Dear colleague,

The second harmonic that a static periodic potential induces in the density of an electron gas can be written in terms of the linear response at q and 2q. I derive this for you twice, once with plane waves and once in real space.

Conventions and result

The electrons have mass m, two spin states and energies E(k) = ħ²k²/2m; I abbreviate E_q = ħ²q²/2m. They are in equilibrium at temperature T > 0 and chemical potential μ, with occupation f(E) = 1/[1 + exp((E − μ)/k_BT)]. The perturbation is the potential energy V(x) = A[exp(iqx) + exp(−iqx)], and the density is

n(x) = n₀ + 2n₁ cos(qx) + 2n₂ cos(2qx) + …

Thus n₂ is the coefficient of exp(2iqx), and I define χ₂ by n₂ = χ₂A² + O(A⁴). Odd powers are absent because shifting x by π/q reverses A and leaves n₂ unchanged. Holding n₀ fixed in place of μ moves μ at order A², which does not alter χ₂.

For the ideal gas I write n₁ = χ₀(q)A to first order, and χ₂⁰ for χ₂. The first result is

χ₂⁰(q) = [χ₀(2q) − χ₀(q)]/E_q,   (1)

which tends to ½ d²n₀/dμ² as q → 0.

For interacting electrons I assume a rigid neutralising background, the Coulomb interaction v(q) = e²/ε₀q² in SI units, and a local exchange-correlation free energy φ(n) per volume. Its derivatives at n₀ define G(q) = −φ″/v(q) and K = φ‴. With w(q) = v(q)[1 − G(q)] and ε(q) = 1 − w(q)χ₀(q), the second result is

χ₂(q) = [χ₂⁰(q) + ½Kχ₀(q)²χ₀(2q)] / [ε(q)²ε(2q)].   (2)

For K = 0, which includes the random-phase approximation φ = 0, this becomes χ₂⁰(q)/[ε(q)²ε(2q)].

First route: density matrix and self-consistent field

The one-electron density matrix ρ = f(H) commutes with H = H₀ + V, where H₀ is the kinetic energy. Its terms of successive order in A therefore obey [H₀, ρ⁽ʲ⁾] = [ρ⁽ʲ⁻¹⁾, V], starting from ρ⁽⁰⁾ = f(H₀). The potential connects plane waves whose wave vectors differ by q along x, with matrix element A.

Call the energies of the waves k − q, k and k + q respectively a, b and c, and introduce the divided differences

f[a,b] = [f(a) − f(b)]/(a − b),
f[a,b,c] = (f[b,c] − f[a,b])/(c − a).

Both are symmetric in their arguments, and both stay finite at coincident energies because f is smooth. The first-order equation gives A f[b,c] for the element of ρ between k + q and k. The second-order equation, taken between k + q and k − q, reads

(c − a)ρ⁽²⁾ = A²(f[b,c] − f[a,b]),

so that element is A²f[a,b,c]. A Fourier coefficient of the density is the sum of all elements with the corresponding wave-vector difference. Writing ∫ₖ for 2∫d³k/(2π)³, we have

χ₀(q) = ∫ₖ f[b,c],   χ₂⁰(q) = ∫ₖ f[a,b,c].   (3)

Since f decreases with energy, χ₀ is negative.

The symmetry of f[a,b,c] allows two other ways of writing it:

(c − b) f[a,b,c] = f[a,c] − f[a,b],
(a − b) f[a,b,c] = f[a,c] − f[b,c].

Add them. For a parabolic band a + c − 2b = 2E_q, whatever k is, so

2E_q f[a,b,c] = 2f[a,c] − f[a,b] − f[b,c].

Now integrate over k. After a shift of the integration variable, f[a,c] gives χ₀(2q), while f[a,b] and f[b,c] each give χ₀(q). This is (1).

As q → 0 the three energies merge, so f[b,c] → f′(b) and f[a,b,c] → ½f″(b). Because f depends on E − μ, it follows that χ₀ → −dn₀/dμ and χ₂⁰ → ½ d²n₀/dμ².

With interactions, the electrons respond as an ideal gas to the total potential U, the sum of V, the Hartree potential and φ′(n). Put δn = n − n₀ and expand φ′(n) = φ′(n₀) + φ″δn + ½Kδn². The coefficient of exp(2iqx) in δn² is n₁² at order A². The coefficients of exp(iqx) and exp(2iqx) in U are then

U₁ = A + w(q)n₁,   U₂ = w(2q)n₂ + ½Kn₁².

The second harmonic of the density responds linearly to U₂ and quadratically to U₁:

n₁ = χ₀(q)U₁,   n₂ = χ₀(2q)U₂ + χ₂⁰(q)U₁².

The equations for the first harmonic give U₁ = A/ε(q). Those for the second give

ε(2q)n₂ = [χ₂⁰(q) + ½Kχ₀(q)²χ₀(2q)]U₁²,

which is (2).

Second route: a differential equation and the free energy

Because V depends on x alone, the transverse motion separates. Summing f over transverse wave vectors and spin gives the number of electrons per area in a state of longitudinal energy E:

F(E) = (mk_BT/πħ²) ln[1 + exp((μ − E)/k_BT)].

Let g(x,z) = ⟨x|(z − Hₓ)⁻¹|x⟩, where Hₓ is the one-dimensional Hamiltonian and z a complex energy. Cauchy's formula gives

n(x) = ∮ F(z) g(x,z) dz/2πi.   (4)

The contour runs counterclockwise around the spectrum and stays inside the strip |Im z| < πk_BT, where F is analytic.

Up to a factor independent of x, g is the product ψ₊ψ₋ of the solutions of ψ″ = Qψ that decay to the right and to the left, with Q = 2(V − z)m/ħ². Differentiation gives (ψ₊ψ₋)″ = 2Qψ₊ψ₋ + 2ψ₊′ψ₋′ and (ψ₊′ψ₋′)′ = Q(ψ₊ψ₋)′. Hence g‴ = 4Qg′ + 2Q′g, or

(ħ²/8m)g‴ + zg′ = Vg′ + ½V′g.   (5)

For V = 0 the function is g₀ = −(m/2ħ²)^(1/2) (−z)^(−1/2). Insert

g = g₀ + A g₁[exp(iqx) + exp(−iqx)] + A² g₂[exp(2iqx) + exp(−2iqx)] + …

into (5); a constant of order A² drops out at this order. The terms in A sin(qx) and A² sin(2qx) give

(z − E_q/4)g₁ = g₀/2,   (z − E_q)g₂ = 3g₁/4.

Therefore

g₁(q) = g₀/[2(z − E_q/4)],
g₂(q) = 3g₀/[8(z − E_q/4)(z − E_q)].

Doubling q turns E_q/4 into E_q, so the partial fractions of g₂ are

g₂(q) = [g₁(2q) − g₁(q)]/E_q.

The integral (4) turns g₁ into χ₀ and g₂ into χ₂⁰, and we have (1) again. As q → 0, g₂ tends to 3g₀/8z² = ½ d²g₀/dz². Two integrations by parts move the derivatives onto F, which depends on μ − z, and give ½ d²n₀/dμ².

For the screening I now take the density as the variable and minimise the free energy per volume at fixed n₀. The ideal part Φ₀, with the potential energy removed by a Legendre transformation, obeys ∂Φ₀/∂nⱼ = −2Uⱼ. Here 2Uⱼ cos(jqx) is the potential that sustains the given density in the ideal gas. Inverting the ideal response gives, to leading order,

U₁ = n₁/χ₀(q),   U₂ = [n₂ − χ₂⁰(q)n₁²/χ₀(q)²]/χ₀(2q),

and integration gives

Φ₀ = const − n₁²/χ₀(q) − n₂²/χ₀(2q) + 2χ₂⁰(q)n₁²n₂/[χ₀(q)²χ₀(2q)].

The two harmonics have the spatial averages ⟨δn²⟩ = 2n₁² + 2n₂² and ⟨δn³⟩ = 6n₁²n₂. The Hartree energy and the Taylor series of φ thus add w(q)n₁² + w(2q)n₂² + Kn₁²n₂, and the external potential adds 2n₁A. The total is

Φ = const + 2n₁A − ε(q)n₁²/χ₀(q) − ε(2q)n₂²/χ₀(2q) + Cn₁²n₂,

with C = K + 2χ₂⁰(q)/[χ₀(q)²χ₀(2q)]. The omitted terms are n₁⁴ and terms beyond order A⁴, which leave the leading orders of n₁ and n₂ unchanged. Setting both derivatives of Φ to zero gives, to leading order,

n₁ = χ₀(q)A/ε(q),   n₂ = Cχ₀(2q)n₁²/[2ε(2q)].

Substituting the first into the second gives (2).

What each route assumes

Both routes assume equilibrium, a static potential, a nonrelativistic parabolic band and an expansion in A at T > 0. Zero temperature means the limit T → 0 of the coefficients. For (2), both assume the local function φ(n), expanded to third order.

The first route needs plane-wave eigenstates and an occupation that is smooth and falls fast enough for k to be shifted in the integrals. It uses neither the particular form of f nor the number of dimensions. The parabola enters at the single step a + c − 2b = 2E_q. The self-consistent equations are solvable when ε(q) and ε(2q) are nonzero.

The second route needs a potential that depends on one coordinate, a kinetic energy that is a second derivative, and an F that is analytic near the real axis. It proves the relation between g₂ and g₁ at each complex energy, before the temperature enters. Its inversion needs χ₀ ≠ 0. Since χ₀ is negative, the stationary point at small A is a minimum in n₁ and n₂ when ε(q) and ε(2q) are positive.

Protons in a model metal

Take a metal line modelled as a uniform gas, with one electron per sphere of assumed radius 2 Bohr radii a_B. Assume also the exchange form φ = −(3/4)(3/π)^(1/3)(e²/4πε₀)n^(4/3). The numbers that follow belong to this model.

Define k_F = (3π²n₀)^(1/3), E_F = E(k_F) = 12.5 eV, N = 3n₀/2E_F, y = q/k_F and λ = 1/(πk_F a_B) = 0.332. The angular integration in (3) gives χ₀ = −NL(y), with

L(y) = (1/y) ∫₀^∞ u f(u²E_F) ln|(2u + y)/(2u − y)| du.

For T → 0 this becomes L = ½ + [(4 − y²)/8y] ln|(2 + y)/(2 − y)|. Differentiating φ gives G = y²/4 and K = λ/(N²E_F), so

ε = 1 + λ(4/y² − 1)L(y),
χ₂⁰ = (N/E_F)[L(y) − L(2y)]/y²,
½Kχ₀(q)²χ₀(2q) = −(N/E_F)(λ/2)L(y)²L(2y).

For T → 0 and y → 0, χ₂⁰ tends to N/4E_F, and the K term is −2λ times this. It removes a fraction 0.663 of the numerator of (2).

I compare the ideal coefficient χ₂⁰ with the screened χ₂, with and without the K term, as functions of y for T → 0 and λ = 0.332. The ideal curve starts from N/4E_F and peaks just beyond y = 1, where 2q spans the Fermi sphere, whereas screening drives χ₂ to zero at long wavelengths and moves its maximum to larger y. The K term lowers χ₂ further, but from about y = 2 onwards the three curves nearly coincide.

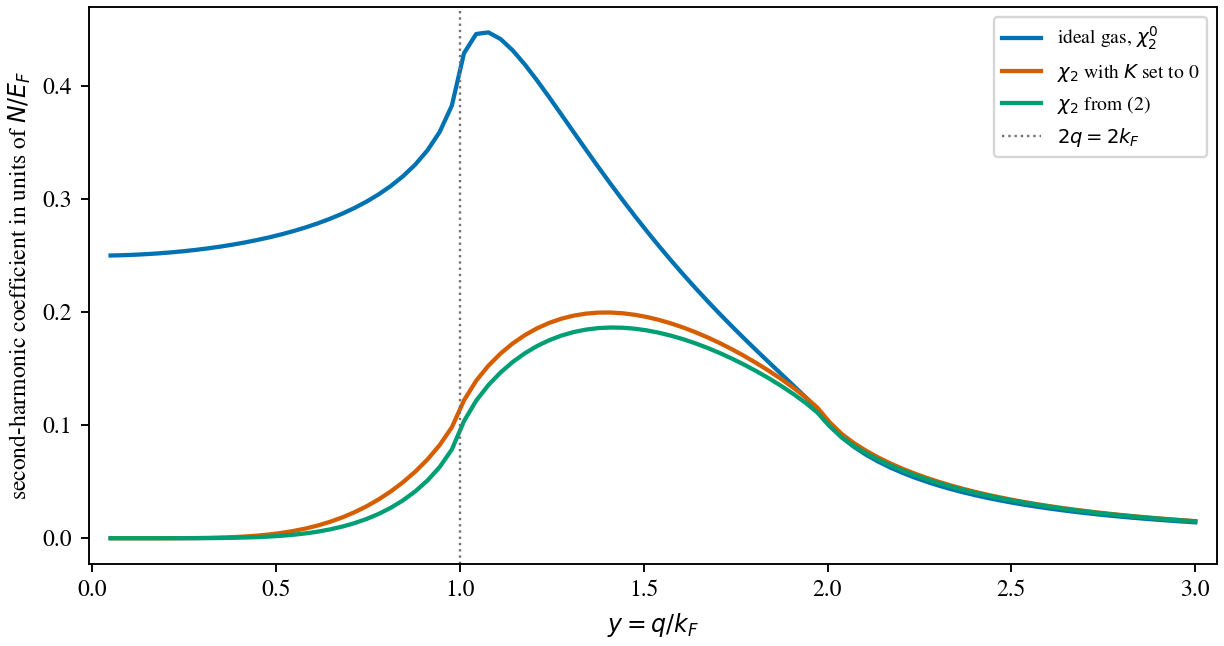

The table gives the coefficients in units of N/E_F. The warm column has k_BT = 0.5 E_F at the same density, where μ = 0.743 E_F; the other columns have T → 0.

y | χ₂⁰ | χ₂⁰, warm | χ₂ with K set to 0 | χ₂ from (2)
0.2 | 0.253 | 0.277 | 2.51 × 10⁻⁵ | 8.93 × 10⁻⁶
0.4 | 0.261 | 0.278 | 0.00126 | 5.22 × 10⁻⁴
0.8 | 0.309 | 0.275 | 0.0387 | 0.0249
1.6 | 0.236 | 0.150 | 0.187 | 0.177

Now place protons on a simple cubic lattice of assumed spacing d = 0.5 nm, one of them at the origin, and adjust the background to keep the metal neutral. The pair of Fourier components of their potential at ±q along x, with q = 2π/d, has y = 0.693 and A = −v(q)/d³ = −0.917 eV. For T → 0 it produces n₁ = 6.36 nm⁻³ and n₂ = 0.0185 nm⁻³, on a mean density of 201 nm⁻³.

This n₂ is the part of the second-order density at 2q in which both factors of the potential carry the wave vector q. It is positive and even in A. At the origin it therefore adds to the electrons that a proton gathers in linear response, and it would partly refill the hole around a negative charge of the same size.